**Background-equalising exposure for a 50 kV pattern on an InP wafer**

**Problem.** A resist film on an InP wafer is written at 50 kV with a grating of period Λ = 40 µm, whose lines and spaces have equal width. The lines receive the charge density Q₁ = 400 µC/cm². Backscattering is modelled by an assumed energy ratio η = 0.8 (backscattered to direct) and an assumed Gaussian range β = 7 µm. A second exposure at the same voltage writes the complement of the pattern with a Gaussian beam of range s.

(a) Find the charge density Q₂ and the range s that make the background uniform through order k², where k is the spatial angular frequency.
(b) Find the amplitude of the background at the grating period before and after correction.

**Conventions.** A Gaussian of range w is G_w(r) = exp(−r²/w²)/(πw²), with Fourier transform exp(−w²k²/4). The focused beam and its forward scattering have zero width. Deposited energies add, and they are measured in units of the direct energy density that Q₁ deposits. The pattern function p is 1 on the lines and 0 elsewhere.

**Solution.**

*Background.* The first exposure deposits p + η p∗G_β, where ∗ denotes convolution. The second, at relative dose D = Q₂/Q₁, exposes 1 − p. Its electrons also backscatter, so it deposits D(1 − p)∗(G_s + η G_s∗G_β). Everything except the direct term p is background:

B = η p∗G_β + D(1 − p)∗(G_s + η G_s∗G_β).

The constant 1 contributes D(1 + η). Each Fourier component of p enters B multiplied by

R(k) = η e^(−β²k²/4) − D e^(−s²k²/4) [1 + η e^(−β²k²/4)].

*Dose.* Uniformity at long wavelength requires R(0) = η − D(1 + η) = 0, hence

D = η/(1 + η).

The uniform part of the background is then D(1 + η) = η.

*Blur.* With this D, expansion to second order gives

R(k) = (η/4)[s² − β²/(1 + η)]k² + O(k⁴).

The k² term vanishes for

s = β/√(1 + η).

With this range the first remaining term is

R(k) = −½ [η/(1 + η)]² (βk/2)⁴ + O(k⁶).

**(a) Numbers.** The relative dose is D = 0.444, so

Q₂ = D Q₁ = 0.444 × 400 µC/cm² = 178 µC/cm².

The range is

s = 7 µm/√(1 + 0.8) = 5.22 µm.

**(b) Residual modulation.** The grating has k = 2π/Λ = 0.157 µm⁻¹. With x = 0 at the centre of a line, the fundamental of p is a₁ cos(kx), where

a₁ = (2/Λ) ∫ cos(kx) dx = 2/π, integrated from −Λ/4 to Λ/4.

Before correction, the background amplitude is

(2/π) η e^(−β²k²/4) = 0.376.

After correction, the full expression for R(k) gives

(2/π) R(k) = −0.00421.

Both amplitudes are in units of the direct energy density. The negative sign means that the fundamental of the corrected background has its minimum at the line centres. The magnitude has fallen to 1.12 % of its uncorrected value.

The curves of the background amplitude before and after correction cross at a period of 13.2 µm; for longer periods the second exposure reduces the modulation, and for shorter ones it increases it. Plotted are the magnitudes of the fundamental against the grating period Λ, for lines and spaces of equal width, with η = 0.8, β = 7 µm and the values of D and s found in (a) held fixed.

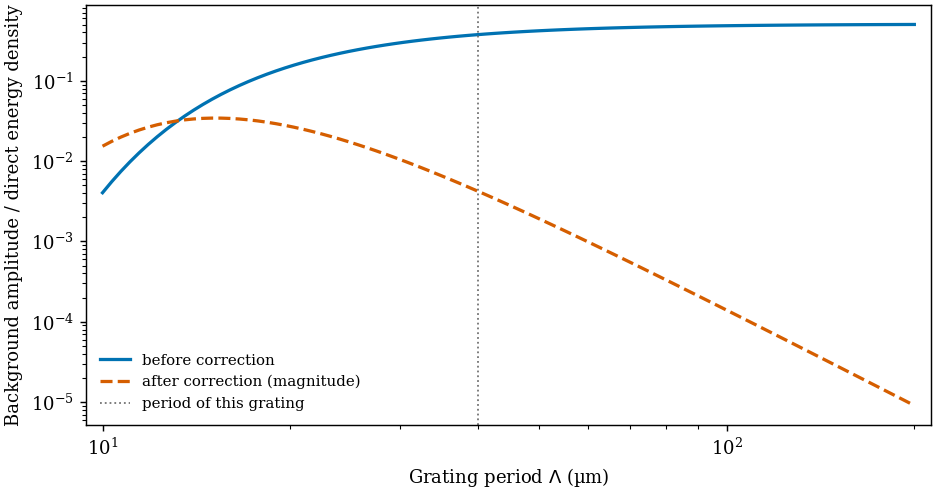

**Answer.** For the assumed η and β, the complement is exposed at Q₂ = 178 µC/cm² with a beam of Gaussian range s = 5.22 µm.